\section*{Exchange in trimethylenemethane: response of the singlet--triplet gap}

Trimethylenemethane, C(CH$_2$)$_3$, is modelled as four $\pi$ electrons in four orthonormal $p$ orbitals: site 0 on the central carbon, sites 1, 2, 3 on the terminal carbons. The gap is $\Delta=E_S-E_T$, with $E_S$ the energy of the lowest singlet and $E_T$ that of the lowest triplet. So $\Delta>0$ means a triplet ground state.

\textbf{Question.} How does $\Delta$ respond, in sign and size, to each of these changes?
\begin{enumerate}
\item The on-site repulsion, the hopping or the energy of the central site is altered.
\item A repulsion between different sites is switched on.
\item One methylene group is twisted.
\item Two methylene groups are twisted.
\item The energy of one terminal site is shifted.
\end{enumerate}

\subsection*{Premises}

The one-electron part is the H\"uckel matrix $h$, with $h_{01}=-t_1$ and $h_{02}=h_{03}=-t_2$. It is symmetric, $t_1,t_2\ge0$ are not both zero, and all other elements vanish unless stated.

Zero differential overlap (ZDO): among the repulsion integrals over site orbitals, $(rr|ss)=\gamma_{rs}$ are kept and the rest are set to zero. For real molecular orbitals $i,j,k,l$ with coefficients $c_{ri}$, in charge-cloud notation,
\begin{equation}
(ij|kl)=\sum_{rs}c_{ri}c_{rj}\,\gamma_{rs}\,c_{sk}c_{sl}.
\label{zdo}
\end{equation}
The Hubbard limit is $\gamma_{rs}=U\delta_{rs}$ with $U>0$.

Frozen orbitals: the bonding H\"uckel orbital $g$ holds two electrons, the antibonding orbital is empty, and the nonbonding orbitals $a$ and $b$ share the remaining two electrons. The Hamiltonian is diagonalised in this space of one triplet and three singlets. This is first-order degenerate perturbation theory in the repulsion.

The reference system has $t_1=t_2=t$ and the Hubbard repulsion, with assumed values $t=2.5$ eV and $U=3$ eV. All numbers below belong to this model. Each change preserves the symmetry under interchange of sites 2 and 3.

\subsection*{The exchange integral}

Define the overlap density $q_r=c_{ra}c_{rb}$. Equation~\eqref{zdo} gives the Borden--Davidson exchange integral
\begin{equation}
K\equiv K_{ab}=(ab|ab)=\sum_{rs}c_{ra}c_{rb}c_{sa}c_{sb}\,\gamma_{rs}=\sum_{rs}q_r\gamma_{rs}q_s ,
\label{K}
\end{equation}
and in the Hubbard limit
\begin{equation}
2{}K=2U\sum_r c_{ra}^2c_{rb}^2 .
\label{KU}
\end{equation}
Three consequences follow.
\begin{itemize}
\item If $a$ and $b$ share no atom (disjoint orbitals), every $q_r$ is zero and $K=0$ for any $\gamma_{rs}$.
\item If they share an atom (non-disjoint orbitals), $K>0$ in the Hubbard limit, since \eqref{KU} is a sum of squares.
\item Orthogonality gives $\sum_r q_r=0$. A constant added to all $\gamma_{rs}$ therefore leaves $K$ unchanged.
\end{itemize}

\subsection*{Orbitals and levels}

Put $T=(t_1^2+2t_2^2)^{1/2}$ and $x=t_1^2/T^2$, so that $0\le x\le1$. The eigenvalues of $h$ are $-T,0,0,T$. In the site order $(0,1,2,3)$,
\begin{equation}
\begin{aligned}
g&=\tfrac{1}{\sqrt2}\Bigl(1,\ \sqrt{x},\ \sqrt{(1-x)/2},\ \sqrt{(1-x)/2}\Bigr),\\
a&=\Bigl(0,\ \sqrt{1-x},\ -\sqrt{x/2},\ -\sqrt{x/2}\Bigr),\\
b&=\tfrac{1}{\sqrt2}\,(0,\ 0,\ 1,\ -1).
\end{aligned}
\label{orb}
\end{equation}
Thus $x$ is the weight of $a$ on the two atoms that carry $b$. Under the interchange of sites 2 and 3, $g$ and $a$ are even and $b$ is odd.

The electrons in $g$ act on the other two through $f_{ij}=h_{ij}+2(ij|gg)-(ig|gj)$. Write $J_{ij}=(ii|jj)$ and drop the constant energy of the core. The spatial functions $(ab-ba)/\sqrt2$ (triplet) and $(ab+ba)/\sqrt2$ (open-shell singlet) have the energies
\begin{equation}
E_T=f_{aa}+f_{bb}+J_{ab}-K,\qquad E_o=f_{aa}+f_{bb}+J_{ab}+K .
\end{equation}
The open-shell singlet is odd, so it does not mix with the even closed shells $a^2$ and $b^2$. These mix with each other through the matrix
\begin{equation}
\begin{pmatrix}2f_{aa}+J_{aa}&K\\K&2f_{bb}+J_{bb}\end{pmatrix}.
\label{block}
\end{equation}
With $q'_r=(c_{ra}^2-c_{rb}^2)/2$, define
\begin{equation}
\begin{aligned}
K'&=\sum_{rs}q'_r\gamma_{rs}q'_s=\tfrac14(J_{aa}+J_{bb}-2J_{ab}),\\
D&=f_{aa}-f_{bb}+\tfrac12(J_{aa}-J_{bb}).
\end{aligned}
\end{equation}
The diagonal elements of \eqref{block} are $E_T+2{}K'+K\pm D$. Measured from the triplet, the three singlets lie at
\begin{equation}
\Delta_o=2{}K,\qquad \Delta_\pm=2{}K'+K\pm\sqrt{K^2+D^2},
\label{levels}
\end{equation}
and $\Delta=\min(\Delta_o,\Delta_-)$.

$K'$ is itself an exchange integral. The rotated pair $a\cos\varphi+b\sin\varphi$, $-a\sin\varphi+b\cos\varphi$ has the overlap density $q\cos2\varphi-q'\sin2\varphi$. Since $q$ is odd and $q'$ is even, the cross term in \eqref{K} vanishes:
\begin{equation}
K(\varphi)=K\cos^{2}(2\varphi)+K'\sin^{2}(2\varphi) .
\label{rot}
\end{equation}
So $K'$ belongs to the pair $(a\pm b)/\sqrt2$. For $D=0$ and $K\ge0$, \eqref{levels} gives $\Delta_-=2{}K'$, hence
\begin{equation}
\frac{\Delta}{2}=\min(K,K')=\min_\varphi K(\varphi).
\label{rule}
\end{equation}
The gap is then twice the exchange integral of the pair with the least exchange. It vanishes if some rotation makes the orbitals disjoint.

\subsection*{Hubbard limit and reference gap}

From \eqref{orb}, $q=\tfrac12\sqrt{x}\,(0,0,-1,1)$ and $q'=\tfrac14(1-x)(0,2,-1,-1)$. Therefore
\begin{equation}
2{}K=Ux,\qquad 2{}K'=\tfrac34U(1-x)^2 .
\label{Kx}
\end{equation}
The core adds the potential $Uc_{rg}^2$ on site $r$, so
\begin{equation}
\begin{aligned}
f_{aa}&=\tfrac34Ux(1-x),&\quad J_{aa}&=U\bigl[(1-x)^2+\tfrac12x^2\bigr],\\
f_{bb}&=\tfrac14U(1-x),&\quad J_{bb}&=\tfrac12U .
\end{aligned}
\end{equation}
Both diagonal elements of \eqref{block} equal $U(1-x/2)$. Hence $D=0$ for every $x$, and \eqref{rule} applies. The smaller integral is picked out by the sign of
\begin{equation}
2(K-K')=\tfrac14U(3x-1)(3-x).
\label{order}
\end{equation}

The reference system has $x=1/3$ and $K=K'=U/6$. By \eqref{rot}, $K(\varphi)$ is then independent of $\varphi$: no rotation makes the orbitals disjoint. Two singlets are degenerate at
\begin{equation}
\Delta_0=\frac U3=1\ \text{eV},
\end{equation}
and the third lies at $2U/3$.

\subsection*{1. On-site repulsion, hopping, central site}

\emph{Prediction.} Equation~\eqref{KU} is $U$ times a number fixed by the shapes of $a$ and $b$. The gap should grow in proportion to $U$. Scaling all hoppings alters no shape, and an energy on the central site acts where both orbitals have a node. Neither should move the gap.

\emph{Calculation.} $\partial\Delta/\partial U=1/3$. Raising $U$ to an assumed 3.6 eV gives $\Delta=1.20$ eV. A common factor in $t_1$ and $t_2$ cancels from $x$, so $\partial\Delta/\partial t=0$.

With $h_{00}=\varepsilon_0$, the orbitals $a$ and $b$ remain eigenvectors of energy zero. The other two energies solve $E(E-\varepsilon_0)=3t^2$ and have opposite signs, so the occupation pattern is kept. The new $g$ has equal coefficients on the three terminal sites, which gives $f_{aa}=f_{bb}$ and $D=0$. Thus $\Delta=U/3$ for any $\varepsilon_0$.

\subsection*{2. Repulsion between sites}

Keep $\gamma_{rr}=U$ and $x=1/3$. Set $\gamma_{rs}=V$ between different terminal sites, with $0\le V<U$, and $\gamma_{0r}=V_0$ between the centre and a terminal site.

\emph{Prediction.} The overlap density has opposite signs on sites 2 and 3, so their mutual repulsion enters \eqref{K} with a minus sign: the gap falls. $K$ is linear in $V$. It tends to zero as $V\to U$, where the repulsion is uniform over the sites that carry $a$ and $b$. The gap should scale by $1-V/U$. The node at the centre removes $V_0$.

\emph{Calculation.} On the terminal sites $\gamma_{rs}=V+(U-V)\delta_{rs}$. Both $q$ and $q'$ vanish at the centre and sum to zero, so the constant $V$ drops out:
\begin{equation}
K=K'=\frac{U-V}{6}.
\end{equation}
On these sites $f$ has equal diagonal elements and equal off-diagonal elements, which gives $f_{aa}=f_{bb}$. Also $J_{aa}=J_{bb}=(U+V)/2$. Hence $D=0$ and
\begin{equation}
\Delta=\frac{U-V}{3}.
\end{equation}
An assumed $V=0.9$ eV gives $\Delta=0.700$ eV. Added repulsion between terminal sites lowers the gap at the same rate at which on-site repulsion raises it.

\subsection*{3. One methylene group twisted}

Return to the Hubbard limit. Assume that twisting a bond by $\theta$, with $0\le\theta\le\pi/2$, multiplies its hopping by $\cos\theta$. Here $t_1=t\cos\theta$ and $t_2=t$.

\emph{Prediction.} A nonbonding orbital obeys $t_1c_1+t_2(c_2+c_3)=0$, so $c_{2a}/c_{1a}=-\tfrac12\cos\theta$. Orbital $a$ withdraws from the atoms it shares with $b$, and the gap falls. The squared ratio scales as $\cos^2\theta$, while normalisation raises $c_{1a}^2$. So $\Delta/\Delta_0$ should lie between $\cos^2\theta$ and 1. At $\theta=\pi/2$, $a$ is the isolated orbital on site 1 and $b$ is the nonbonding orbital of the allyl fragment 2--0--3. They are disjoint, and the gap should close.

\emph{Calculation.} Now $x=\cos^2\theta/(2+\cos^2\theta)\le1/3$. By \eqref{order} the open-shell singlet is lowest:
\begin{equation}
\Delta=2{}K=\frac{U\cos^2\theta}{2+\cos^2\theta}=\Delta_0\bigl[1-\tfrac23\theta^2+O(\theta^4)\bigr],
\label{one}
\end{equation}
with $\theta$ in radians. A twist of $45^\circ$ gives $\Delta=0.600$ eV. The ratio $\Delta/\Delta_0=0.600$ lies between $\cos^2\theta=0.500$ and 1. At $\theta=\pi/2$ the gap is zero.

\subsection*{4. Two methylene groups twisted}

Now $t_1=t$ and $t_2=t\cos\theta$.

\emph{Prediction.} Orbital $a$ moves onto sites 2 and 3, so $K$ rises. But the pair $(a\pm b)/\sqrt2$ becomes localised, one orbital on site 2 and the other on site 3, and is disjoint at $\theta=\pi/2$. Rule~\eqref{rule} selects this pair. The gap should fall although $K$ rises. Since $q'$ is proportional to the weight of $a$ on site 1, the gap should scale as the square of that weight.

\emph{Calculation.} Here $x=1/(1+2\cos^2\theta)\ge1/3$. By \eqref{order} the closed-shell combination is lowest:
\begin{equation}
\Delta=2{}K'=\frac{3U\cos^4\theta}{(1+2\cos^2\theta)^2}=\Delta_0\bigl[1-\tfrac23\theta^2+O(\theta^4)\bigr].
\label{two}
\end{equation}
At $45^\circ$, $\Delta_o$ has risen to 1.50 eV while $\Delta$ has fallen to 0.562 eV. At $\theta=\pi/2$, $\Delta_o=U$ and $\Delta=0$. A nonzero $K$ for one choice of orbitals therefore does not establish a gap.

Equations \eqref{one} and \eqref{two} have the same leading term. The two twists shift $x$ by $\mp\tfrac29\theta^2$, and at $x=1/3$ the levels \eqref{Kx} cross with slopes $+U$ and $-U$:
\begin{equation}
\Delta=\frac U3-U\,\bigl|x-\tfrac13\bigr|+O\bigl((x-\tfrac13)^2\bigr).
\end{equation}
Since $K$ increases and $K'$ decreases on $0\le x\le1$, the threefold-symmetric system has the largest gap of this family, at a cusp.

The weight $x$ runs from 0 to 1 in the plot of the singlet levels $\Delta_o$ and $\Delta_-$ at fixed $U=3$ eV. The gap is the lower of the two curves: it peaks at their crossing, $x=1/3$, and closes at both ends. One twist of $45^\circ$ moves the system left to $x=0.200$ and two twists move it right to $x=0.500$, so the gap falls along a different branch in each case.

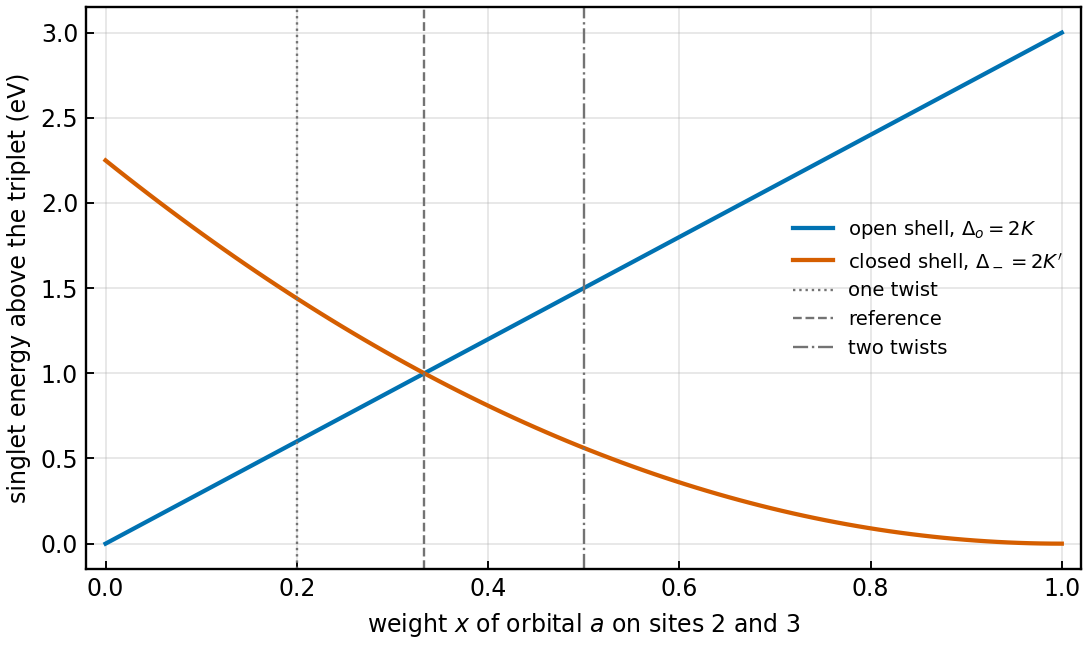

\subsection*{5. Energy of one terminal site}

Set $h_{11}=\varepsilon_1$ in the reference system and keep the orbitals of $\varepsilon_1=0$. The shift is thus treated, like $U$, to first order on the scale of $t$, with any ratio $\varepsilon_1/U$.

\emph{Prediction.} $K$ and $K'$ depend on the orbitals and the repulsion, so neither changes. The triplet, the open-shell singlet and $(a^2\pm b^2)/\sqrt2$ each have on average one electron in $a$ and one in $b$. They shift equally, and the gap has no linear term. The shift does couple the two closed-shell combinations, which are $U/3$ apart, and pushes the lower one down. The gap should fall for either sign of $\varepsilon_1$, initially by an amount of order $\varepsilon_1^2/U$.

\emph{Calculation.} $D=\varepsilon_1(c_{1a}^2-c_{1b}^2)=\tfrac23\varepsilon_1$. With $K=K'=U/6$, \eqref{levels} gives $\Delta_o=U/3$ and
\begin{equation}
\Delta=\Delta_-=\frac U2-\sqrt{\Bigl(\frac{U}{6}\Bigr)^2+\frac{4\varepsilon_1^2}{9}}=\frac U3-\frac{4\varepsilon_1^2}{3U}+O\!\left(\frac{\varepsilon_1^4}{U^3}\right).
\end{equation}
For an assumed $\varepsilon_1=\pm0.5$ eV the gap is 0.899 eV; the expansion through the quadratic term gives 0.889 eV. The frozen-orbital gap changes sign at
\begin{equation}
|\varepsilon_1|=\frac{U}{\sqrt2}=2.12\ \text{eV}.
\end{equation}
Beyond this value a singlet is lowest although the orbitals are non-disjoint and $K>0$. The condition $D=0$ in \eqref{rule} cannot be dropped.

\subsection*{Collected responses}

\begin{center}
\begin{tabular}{lccc}
\hline
Change & $\Delta_o$ (eV) & $\Delta_-$ (eV) & $\Delta/\Delta_0$\\
\hline
None & 1 & 1 & 1\\
$t$ scaled, or $\varepsilon_0\ne0$ & 1 & 1 & 1\\
$U=3.6$ eV & 1.20 & 1.20 & 1.20\\
$V=0.9$ eV & 0.700 & 0.700 & 0.700\\
One twist of $45^\circ$ & 0.600 & 1.44 & 0.600\\
Two twists of $45^\circ$ & 1.50 & 0.562 & 0.562\\
$\varepsilon_1=\pm0.5$ eV & 1 & 0.899 & 0.899\\
\hline
\end{tabular}
\end{center}

\subsection*{Releasing the frozen orbitals}

Diagonalise the Hubbard Hamiltonian in all 36 determinants with two electrons of each spin. A level is a singlet if it is absent from the spectrum of the 16 determinants with three spins up and one down.

At $U/t=0.001$ this gives $\Delta/U=0.333$ for the reference system, 0.200 for one twist of $45^\circ$ and 0.187 for two. The first-order values from \eqref{Kx} are 0.333, 0.200 and 0.188.

At the assumed ratio $U/t=1.20$ the same three gaps are 0.679, 0.349 and 0.299 eV. The ground state is a triplet in all three cases, and both twists lower the gap, as the exchange integrals predict.